Plate inclusions under load: interaction energy, elastic dipole and their limits

System and conventions

A cubic metal line contains tetragonal precipitate plates. Each plate is an oblate spheroid with in-plane radius a, half-thickness c < a and volume V = 4πa²c/3. Its normal is its tetragonal axis and points along x, y or z, which gives three variants. The stress-free misfit (eigenstrain) e* has the component e_c along the normal and e_a in the plane; Δ = e_c − e_a.

Premises: small strains, linear elasticity, equal stiffness C in plate and matrix, isotropic elasticity with shear modulus μ and Poisson ratio ν, and external loads held constant. Tension is positive, repeated indices are summed, and a comma denotes a derivative. The superscript A marks the field that the load would produce without the plate.

The numbers belong to a model line with these assumed parameters: μ = 50 GPa, ν = 0.3, e_c = 0.03, e_a = 0.005, a = 2 nm, c = 0.4 nm and T = 600 K.

Where the interaction comes from

Let σI be the stress of the plate in the unloaded body. It has zero divergence and zero traction on the outer surface. Integration by parts therefore gives

∫ σI_ij eA_ij dV = 0.

This integral is the cross term of the strain energy, so the strain energy has none (Colonnetti's theorem). The load still does work on the extra displacement uI. The extra strain is C⁻¹:σI + e*, and its first part drops out by the same integral. The interaction enthalpy is

E = −∫ σA_ij uI_i,j dV = −∫_plate σA_ij e*_ij dV.

If σA is uniform over the plate, this becomes

E = −P_ij eA_ij, with P = V C:e*.

P is the elastic dipole tensor. The relaxation volume tensor is Ω = C⁻¹:P = V e*, so that E = −σA_ij Ω_ij as well. The model plate has P = 251 eV along its normal and 146 eV in its plane.

Dimensional analysis

P is an energy and Ω a volume. The Green function G has the dimension 1/(stress × length), so a dipole displacement scales as P/(μr²). Three ratios organise the limits:

w = VSΔ/(k_B T): load S against temperature
Q = q√(a² − c²): plate size against the field's length 1/q
t = z/a: distance from the plate centre against plate radius

1. Load against temperature

A uniaxial stress S along x gives E_x = −VSe_c and E_y = E_z = −VSe_a. Tension favours the x variant if Δ > 0. A hydrostatic stress shifts all three energies equally and selects none.

Take independent plates of equal size and equal self-energy, in thermal equilibrium among the variants. The fraction in the x variant is

p_x = 1/(1 + 2e^(−w)).

Small |w|: p_x = 1/3 + 2w/9 + w²/27 + …
Large positive w: p_x = 1 − 2e^(−w) + 4e^(−2w) − …
Large negative w: p_x = e^w/2 − e^(2w)/4 + …

Half of the plates are in the x variant at w = ln 2. The tangent at w = 0 reaches full selection at w = 3. These two marks correspond to S = 34.3 MPa and 148 MPa.

S = 10 MPa: w = 0.202, p_x = 0.3797; small-w form 0.3798
S = 100 MPa: w = 2.02, p_x = 0.7908; between the two marks
S = 400 MPa: w = 8.09, p_x = 0.99939; first two large-w terms 0.99939

At fixed c/a, w grows as a³. At 100 MPa the mark w = ln 2 falls at a = 1.40 nm.

2. Plate size against field gradient

Consider a field of period 2π/q along x that decays along z, with the plate centre at the origin:

σA_xx = −σA_zz = S cos(qx) e^(−qz), σA_xz = −S sin(qx) e^(−qz).

It is 2μ times the second derivatives of a harmonic displacement potential, so it satisfies equilibrium and compatibility. Stretching the spheroid to a unit ball turns the average of the field over the plate into an elementary integral:

E_x = −VSΔ F₊, F₊ = 3(Q cosh Q − sinh Q)/Q³
E_z = +VSΔ F₋, F₋ = 3(sin Q − Q cos Q)/Q³
E_y = 0

Small Q: F₊ = 1 + Q²/10 + Q⁴/280 + … and F₋ = 1 − Q²/10 + Q⁴/280 − …
Large Q: F₊ → (3e^Q/2Q²)(1 − 1/Q) and F₋ = −3 cos Q/Q² + 3 sin Q/Q³.

The quadratic corrections cancel in the splitting:

E_z − E_x = 2VSΔ(1 + Q⁴/280 + …).

The point limit thus holds to higher order for the x–z splitting than for either energy. The leading correction reaches one at Q = √10 = 3.16 for the single energies and at Q = 4.09 for the splitting. In the model these are periods of 3.89 nm and 3.01 nm. At Q = 4.49, the first positive root of tan Q = Q, E_z changes sign.

How large can a plate be, relative to the field's length, before the point limit fails? The plot shows E_x, E_z and the splitting E_z − E_x against Q, each divided by its own point-limit value, so that the curves depend on no other parameter. The single energies move apart on opposite sides of the point limit while the splitting stays close to it: at Q = 2 E_x is off by 46 percent and E_z by 35 percent, but the splitting by only 5.7 percent.

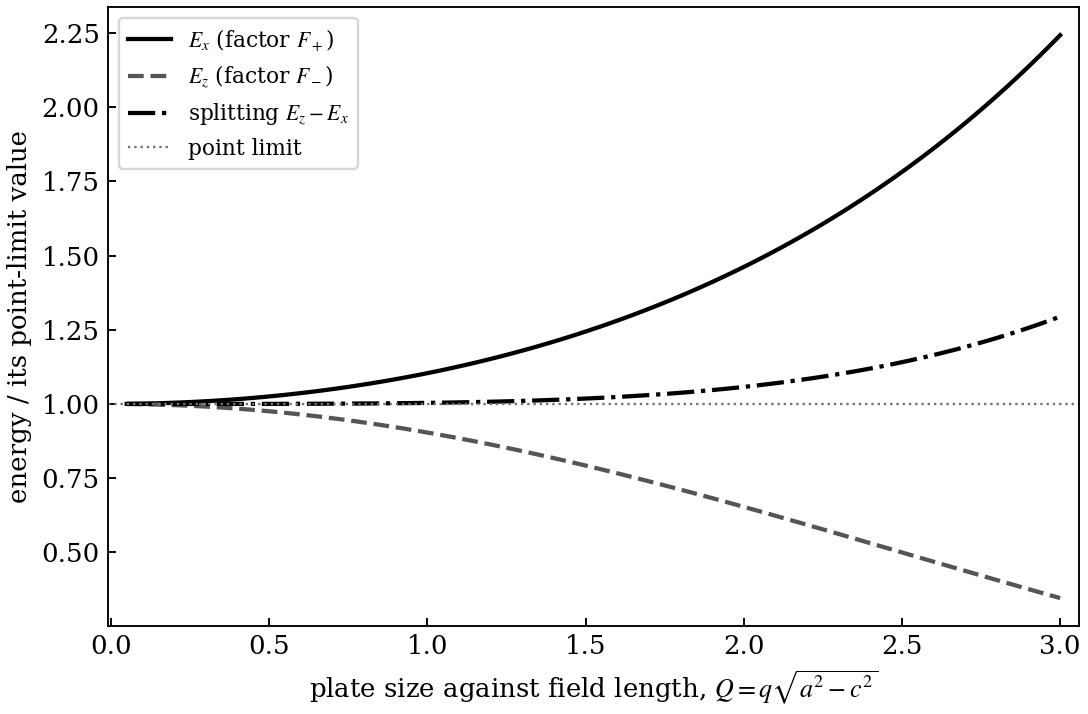

For an assumed period of 40 nm, Q = 0.308 and the single-energy correction is Q²/10 = 0.00947.

A gradient also exerts a force on the plate. In the point limit

F_k = −∂E/∂X_k = P_ij eA_ij,k,

where X is the plate centre. For the x variant this gives F_z = −qVSΔ, directed towards the stronger field if SΔ > 0. At S = 100 MPa its magnitude is 0.0164 eV/nm. The finite plate multiplies it by F₊.

3. Distance against plate radius

Let G_ij(r) be the displacement along i due to a unit point force along j in an infinite matrix. The misfit acts as a body force −(C:e*)_jk,k, and integration by parts gives

u_i = −(P_jk/V) ∫_plate G_ij,k(r − r′) dV′ → −G_ij,k P_jk for r ≫ a.

Now put the plate normal along z and consider a point on this axis at z > 0. Write p_c and p_a for the normal and in-plane components of P/V. For a thin plate, c ≪ a and c ≪ z, Kelvin's Green function gives

u_z = c/[4μ(1 − ν)] × {p_a(J − K) + p_c[(1 − 4ν)J + K]},
J = 1 − t arctan(1/t), K = 1/(1 + t²).

Far, t ≫ 1, with N = 4(1 − ν)p_c − 2p_a:

u_z = cN/[12μ(1 − ν)t²] × {1 − 3[(6 − 4ν)p_c − 4p_a]/(5Nt²) + …}.

Near, t ≪ 1 but still z ≫ c:

u_z = (c p_c/M) × {1 − (πt/2)[p_a + (1 − 4ν)p_c]/[(2 − 4ν)p_c] + …},
M = 2μ(1 − ν)/(1 − 2ν).

The near limit is half the opening of an infinite misfitting layer of thickness 2c. The far limit is the point dipole. For N and p_c positive, the two leading terms are equal at

t = √{N/[3(2 − 4ν)p_c]},

which is z = 1.65 nm here. At z = 10 nm the thin-plate formula gives u_z = 3.60 × 10⁻⁴ nm and the point dipole 3.73 × 10⁻⁴ nm. Averaging the Green function over the full spheroid changes the thin-plate value by less than one percent at this distance.

Summary of scaling

Selection by uniform load: energy ∝ VSΔ, crossover at w of order one.
Single energies in the periodic field: relative correction Q²/10.
x–z splitting in the periodic field: relative correction Q⁴/280.
Axial displacement: constant for c ≪ z ≪ a, proportional to 1/z² for z ≫ a.